# Thermal tilt and coupling loss of a switching mirror: comments beside the formula

A flat mirror on a torsional spring reflects a Gaussian beam into a matched receiving mode. When the mirror turns by $\theta$, the coupled power falls to the fraction

$$\eta(\theta)=\exp\!\left[-\left(\frac{2\pi w\theta}{\lambda}\right)^2\right], \qquad (1)$$

and thermal motion about one axis of torsional stiffness $\kappa$ gives the mean

$$\langle\eta\rangle=\left[1+\frac{8\pi^2w^2k_BT}{\lambda^2\kappa}\right]^{-1/2}. \qquad (2)$$

**Conventions.** The radius $w$ is measured at the mirror, where the field has dropped to $1/e$ and the intensity to $1/e^2$ of the value on the beam axis. The angle $\theta$ is the mechanical rotation in radians, not the deflection of the light. The stiffness $\kappa$ is the restoring torque per radian. The wavelength $\lambda$ is that in the medium in front of the mirror, and $k_0=2\pi/\lambda$. Fields vary in time as $e^{-i\omega t}$. The efficiency $\eta$ is normalised to 1 at $\theta=0$.

**Premises.** The beam is round, paraxial and normally incident. The mirror is rigid, reflects uniformly and is wide enough for the overlap integrals to run over the whole plane. The rotation axis lies in the mirror surface and passes through the beam centre. Phases are kept to first order in $\theta$, and the beam profile is taken as unchanged over the small height that the tilt gives the surface.

## Comment 1, beside the angle: where the factor 2 enters

**Problem.** The mirror at rest is the plane $z=0$, and light arrives along $-z$. The mirror turns so that its surface becomes $z=x\tan\theta$. Find the direction of the reflected light and the phase that the tilt writes onto the field at $z=0$.

**Solution.** The incident direction is $\mathbf d=(0,0,-1)$ and the unit normal is $\mathbf n=(-\sin\theta,0,\cos\theta)$, so $\mathbf d\cdot\mathbf n=-\cos\theta$. The law of reflection gives

$$\mathbf r=\mathbf d-2(\mathbf d\cdot\mathbf n)\mathbf n=(-2\sin\theta\cos\theta,\;0,\;2\cos^2\theta-1)=(-\sin2\theta,\;0,\;\cos2\theta).$$

The light turns by $2\theta$. Its transverse wavenumber is $-k_0\sin2\theta$, which is $-2k_0\theta$ to first order.

The path length gives the same ramp. At position $x$ the surface is raised by $\theta x$. The light saves this distance once on the way in and once on the way out, so its phase changes by $-2k_0\theta x$. The tilt therefore multiplies the reflected field by

$$e^{-iqx},\qquad q=2k_0\theta=\frac{4\pi\theta}{\lambda}. \qquad (3)$$

The doubling is now contained in $q$. A further factor 2 on the angle would count it twice.

## Comment 2, beside the exponential: curvature and the square

**Problem.** The wavefront at the mirror may be curved. Show that the curvature drops out of the coupling, and derive (1).

**Solution.** Write the normalised reflected field of the untilted mirror at $z=0$ as

$$u(x,y)=\sqrt{\frac{2}{\pi}}\,\frac1w\exp\!\left[-\frac{x^2+y^2}{w^2}+i\beta(x^2+y^2)\right],$$

where the real number $\beta$ describes the curvature. "Matched" means that the receiving mode, traced back to this plane, equals $u$ up to a constant phase. Apart from that phase, the amplitude coupled after a tilt is

$$c=\iint u^*\,u\,e^{-iqx}\,dx\,dy=\iint|u|^2e^{-iqx}\,dx\,dy .$$

The factors $e^{\pm i\beta(x^2+y^2)}$ cancel in $u^*u$, so $\beta$ has left the problem. The $y$ integral contributes its normalisation, and

$$c=\sqrt{\frac2\pi}\,\frac1w\int_{-\infty}^{\infty}e^{-2x^2/w^2-iqx}\,dx .$$

Completing the square,

$$-\frac{2x^2}{w^2}-iqx=-\frac{2}{w^2}\left(x+\frac{iqw^2}{4}\right)^2-\frac{q^2w^2}{8},$$

and the remaining Gaussian integral equals $w\sqrt{\pi/2}$. Hence $c=e^{-q^2w^2/8}$.

This is an amplitude. The power efficiency is its squared modulus,

$$\eta=|c|^2=e^{-q^2w^2/4}=\exp\!\left[-\frac{w^2}{4}\,\frac{16\pi^2\theta^2}{\lambda^2}\right]=\exp\!\left[-\frac{4\pi^2w^2\theta^2}{\lambda^2}\right],$$

which is (1). The comments below use the short form

$$\eta=e^{-g\theta^2},\qquad g=\left(\frac{2\pi w}{\lambda}\right)^2. \qquad (4)$$

The efficiency reaches $1/e$ at the tilt $\theta_e=g^{-1/2}=\lambda/(2\pi w)$.

## Comment 3, beside the radius: why $w$ belongs to the mirror and not to the waist

**Problem.** The receiving mode has its waist, of radius $w_0$, at a distance $L$ behind the reflection. In that plane the beam from a tilted mirror is both inclined and displaced. Compute the coupling there and compare it with (1).

**Solution.** Resolve the field at the mirror into transverse plane waves $e^{ipx}$. The ramp (3) changes $p$ into $p-q$. Paraxial propagation over $L$ then multiplies this component by

$$\exp\!\left[-\frac{iL(p-q)^2}{2k_0}\right]=\exp\!\left[-\frac{iLp^2}{2k_0}\right]\exp\!\left[\frac{iLpq}{k_0}\right]\exp\!\left[-\frac{iLq^2}{2k_0}\right].$$

The first factor is the propagation of the untilted beam. The second replaces $x$ by $x+Lq/k_0$, which moves the beam centre to $x=-\delta$ with $\delta=Lq/k_0=2\theta L$. The third is a constant phase. The ramp $e^{-iqx}$ stays on the field.

At the waist the wavefront is flat, so apart from a constant phase the overlap along $x$ is

$$c=\sqrt{\frac2\pi}\,\frac1{w_0}\int_{-\infty}^{\infty}\exp\!\left[-\frac{x^2+(x+\delta)^2}{w_0^2}-iqx\right]dx .$$

With $x^2+(x+\delta)^2=2(x+\delta/2)^2+\delta^2/2$, the integral of Comment 2 applies about the shifted centre, and

$$|c|^2=\exp\!\left[-\frac{\delta^2}{w_0^2}-\frac{q^2w_0^2}{4}\right].$$

Inserting $\delta$ and $q$ gives

$$|c|^2=\exp\!\left\{-\frac{4\pi^2\theta^2}{\lambda^2}\left[w_0^2+\left(\frac{\lambda L}{\pi w_0}\right)^2\right]\right\}.$$

The square bracket is the squared radius of the Gaussian beam at distance $L$ from its waist, which is $w^2$ at the mirror. The two planes give the same efficiency. Putting $w_0$ into (1) when $L\neq0$ would keep the loss from inclination and drop the loss from displacement.

## Comment 4, beside $k_BT/\kappa$: where the damping went

**Problem.** The mirror has moment of inertia $J$ and viscous damping $b$, and it is in equilibrium at temperature $T$. Find its tilt variance from the Boltzmann distribution. Then integrate the noise spectrum and show that $J$ and $b$ cancel. Treat the motion classically.

**Solution.** The potential energy is $\tfrac12\kappa\theta^2$, so the tilt has the probability density

$$P(\theta)=\frac{1}{\sqrt{2\pi}\,\sigma}\,e^{-\theta^2/2\sigma^2},\qquad \sigma^2=\frac{k_BT}{\kappa}. \qquad (5)$$

For the spectrum, start from $J\ddot\theta+b\dot\theta+\kappa\theta=\tau(t)$. The fluctuation–dissipation theorem gives the thermal torque $\tau$ the one-sided spectral density $4k_BTb$ per hertz. With $\omega_0^2=\kappa/J$, $Q=J\omega_0/b$ and $u=\omega/\omega_0$, the variance is

$$\langle\theta^2\rangle=\int_0^\infty\frac{4k_BTb}{(\kappa-J\omega^2)^2+b^2\omega^2}\,\frac{d\omega}{2\pi}
=\frac{k_BT}{\kappa}\,\frac{2}{\pi Q}\int_0^\infty\frac{du}{(1-u^2)^2+u^2/Q^2}.$$

Call the last integral $K$. The substitution $u\to1/u$ turns it into the same integral with $u^2$ in the numerator. Half the sum of the two forms is

$$K=\frac12\int_0^\infty\frac{1+u^2}{(1-u^2)^2+u^2/Q^2}\,du=\frac12\int_{-\infty}^{\infty}\frac{dp}{p^2+1/Q^2}=\frac{\pi Q}{2},$$

where $p=u-1/u$ and $dp=(1+1/u^2)\,du$. Hence $\langle\theta^2\rangle=k_BT/\kappa$ for every positive $Q$. At fixed $\kappa$ and $T$, a change of damping redistributes the tilt noise over frequency and leaves its total unchanged. The variance in (5) therefore refers to the whole spectrum.

## Comment 5, beside the square root: averaging the efficiency

**Problem.** Average (4) over the distribution (5). Compare the result with the efficiency evaluated at the rms tilt, and solve for the stiffness that a given mean loss requires.

**Solution.** Let $\sigma$ be small compared with one radian, so that the weight lies where (1) was derived. The integral can then be extended to all $\theta$:

$$\langle\eta\rangle=\frac{1}{\sqrt{2\pi}\,\sigma}\int_{-\infty}^{\infty}e^{-\left(g+1/2\sigma^2\right)\theta^2}d\theta=\frac{1}{\sqrt{2\pi}\,\sigma}\sqrt{\frac{\pi}{g+1/2\sigma^2}}=\frac{1}{\sqrt{1+2g\sigma^2}}.$$

Since $2g\sigma^2=8\pi^2w^2k_BT/(\lambda^2\kappa)$, this is (2).

Set $s=g\sigma^2$. The efficiency at the rms tilt is $e^{-s}$. From $1+2s\le e^{2s}$ follows $(1+2s)^{-1/2}\ge e^{-s}$, so the mean efficiency is not below the efficiency at the rms tilt. The expansions are

$$\langle\eta\rangle=1-s+\tfrac32s^2-\dots,\qquad e^{-s}=1-s+\tfrac12s^2-\dots$$

They share the first-order loss $s$ and differ by $s^2$ in the next order.

For a mean loss $\ell=1-\langle\eta\rangle$, inversion of (2) gives

$$\kappa=\frac{8\pi^2w^2k_BT}{\lambda^2\left[(1-\ell)^{-2}-1\right]}. \qquad (6)$$

## Comment 6, beside the word "noise": a static tilt makes the fluctuation linear

**Problem.** The mirror rests at a tilt $\theta_0$ away from best coupling, and the thermal tilt $\varepsilon$ of variance $\sigma^2$ is added to it. Find the mean and the variance of $\eta$. Which static tilt makes the linear contribution to the fluctuation exceed the quadratic one when $g\theta^2$ is small?

**Solution.** Define $M(g)=\langle e^{-g(\theta_0+\varepsilon)^2}\rangle$ and $A=g+1/(2\sigma^2)$. Completing the square in $\varepsilon$,

$$-g(\theta_0+\varepsilon)^2-\frac{\varepsilon^2}{2\sigma^2}=-A\left(\varepsilon+\frac{g\theta_0}{A}\right)^2-\frac{g\theta_0^2}{1+2g\sigma^2},$$

and therefore

$$M(g)=\frac{1}{\sqrt{1+2g\sigma^2}}\exp\!\left[-\frac{g\theta_0^2}{1+2g\sigma^2}\right]. \qquad (7)$$

The mean of $\eta$ is $M(g)$. Because $\eta^2=e^{-2g\theta^2}$, the mean square is $M(2g)$, and

$$\operatorname{var}\eta=M(2g)-M(g)^2. \qquad (8)$$

For small $g\theta^2$, (4) becomes $\eta\approx1-g(\theta_0^2+2\theta_0\varepsilon+\varepsilon^2)$. The Gaussian moments are $\langle\varepsilon^3\rangle=0$ and $\langle\varepsilon^4\rangle=3\sigma^4$, which gives

$$\operatorname{var}\eta\approx g^2\left(4\theta_0^2\sigma^2+2\sigma^4\right). \qquad (9)$$

The linear contribution is the larger one when $\theta_0>\sigma/\sqrt2$. At $\theta_0=0$ the rms fluctuation is $\sqrt2\,g\sigma^2$, which is $\sqrt2$ times the first-order mean loss.

## Comment 7, beside "one axis": adding the second

**Problem.** The mirror can also turn about the $x$ axis. The potential energy has no cross term, and both axes have stiffness $\kappa$. Find the mean efficiency at zero static tilt.

**Solution.** The second rotation adds a ramp along $y$. The intensity $|u|^2$ factorises in $x$ and $y$, so the overlap is a product and $\eta=e^{-g(\theta_1^2+\theta_2^2)}$. Without a cross term in the energy, the two tilts are statistically independent. The mean is then the product of two factors of the form (2):

$$\langle\eta\rangle_2=\frac{1}{1+2g\sigma^2}. \qquad (10)$$

Its first-order loss is $2s$, twice that of one axis.

## Comment 8, beside the result: a polysilicon mirror in numbers

**Problem.** A model of a polysilicon switch mirror receives a beam of radius 100 µm at a wavelength of 1310 nm. The temperature is 300 K, and the torsional stiffness is an assumed 10⁻⁹ N m per radian. Find

1. the rms tilt and the mean thermal loss for one axis and for two equal axes;
2. the stiffness at which one axis has a mean loss of 10⁻⁴;
3. the rms fluctuation of the efficiency at best alignment and at a static tilt of 100 µrad.

**Solution.** *Part 1.* The rms tilt from (5) is 2.04 µrad. The tilt for an efficiency of $1/e$ is $\theta_e=$ 2.08 mrad, so the rms tilt is less than one hundredth of $\theta_e$. The parameter $s=g\sigma^2=(\sigma/\theta_e)^2$ is 9.53 × 10⁻⁷.

Equation (2) gives a mean loss $1-\langle\eta\rangle$ of 9.53 × 10⁻⁷ for one axis, which is 4.14 × 10⁻⁶ dB. Equation (10) gives 1.91 × 10⁻⁶ for two equal axes.

Softer springs in the same model give the following values for one axis:

| Stiffness (N m per radian) | Rms tilt (µrad) | Mean loss |
|---|---|---|
| 10⁻⁹ | 2.04 | 9.53 × 10⁻⁷ |
| 1.00 × 10⁻¹⁰ | 6.44 | 9.53 × 10⁻⁶ |
| 1.00 × 10⁻¹¹ | 20.4 | 9.53 × 10⁻⁵ |

The rms tilt scales as $\kappa^{-1/2}$, and the first-order loss scales as $\kappa^{-1}$.

*Part 2.* Equation (6) gives a stiffness of 9.53 × 10⁻¹² N m per radian. This is below the assumed stiffness, so the model mirror stays within that loss.

*Part 3.* At best alignment, (9) gives an rms fluctuation of 1.35 × 10⁻⁶. At the static tilt, (7) gives a mean efficiency of 0.9977, and (8) gives an rms fluctuation of 9.34 × 10⁻⁵. The fluctuation has grown by a factor of 69.3, although the thermal tilt is the same. The static tilt exceeds $\sigma/\sqrt2$, so the linear term of (9) is the larger one.

The static tilt $\theta_0$ is varied in the plot of the rms fluctuation from (8), with the beam radius fixed at 100 µm, the wavelength at 1310 nm, the temperature at 300 K and the stiffness at 10⁻⁹ N m per radian. The curve is nearly flat at small tilts, where it follows the quadratic contribution, and then rises along the linear one. The two contributions are equal at $\theta_0=\sigma/\sqrt2$, which is 1.44 µrad here.

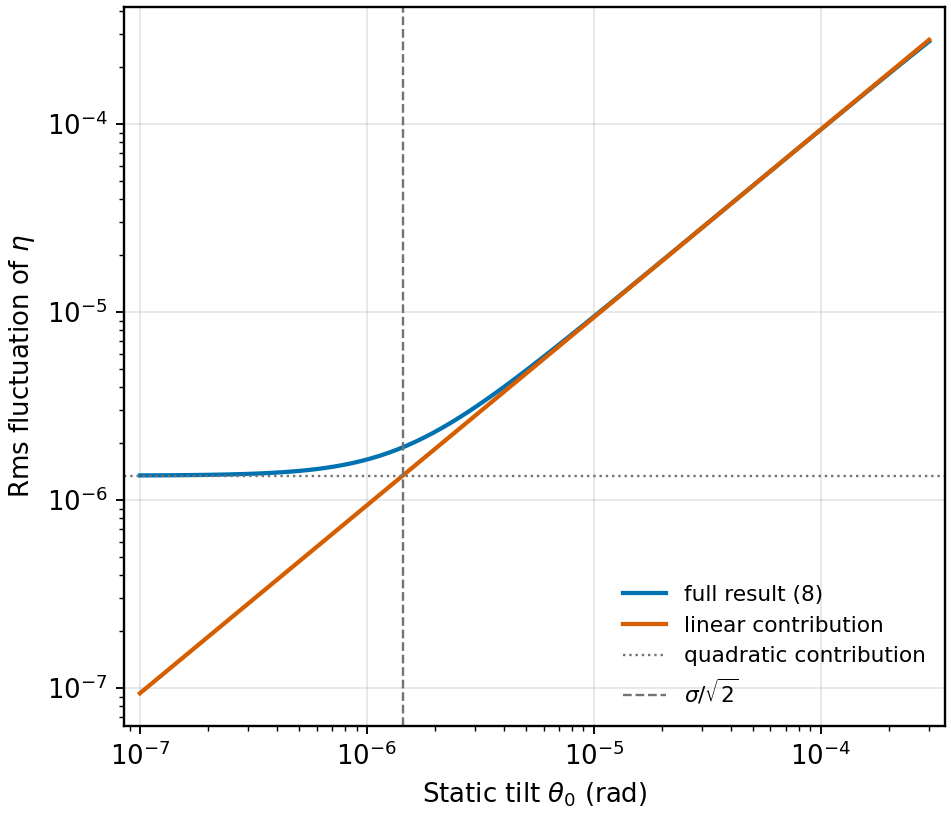

The losses and fluctuations found here belong to the model with the assumed stiffness. For another stiffness $\kappa$, the same formulas apply with $\sigma^2=k_BT/\kappa$.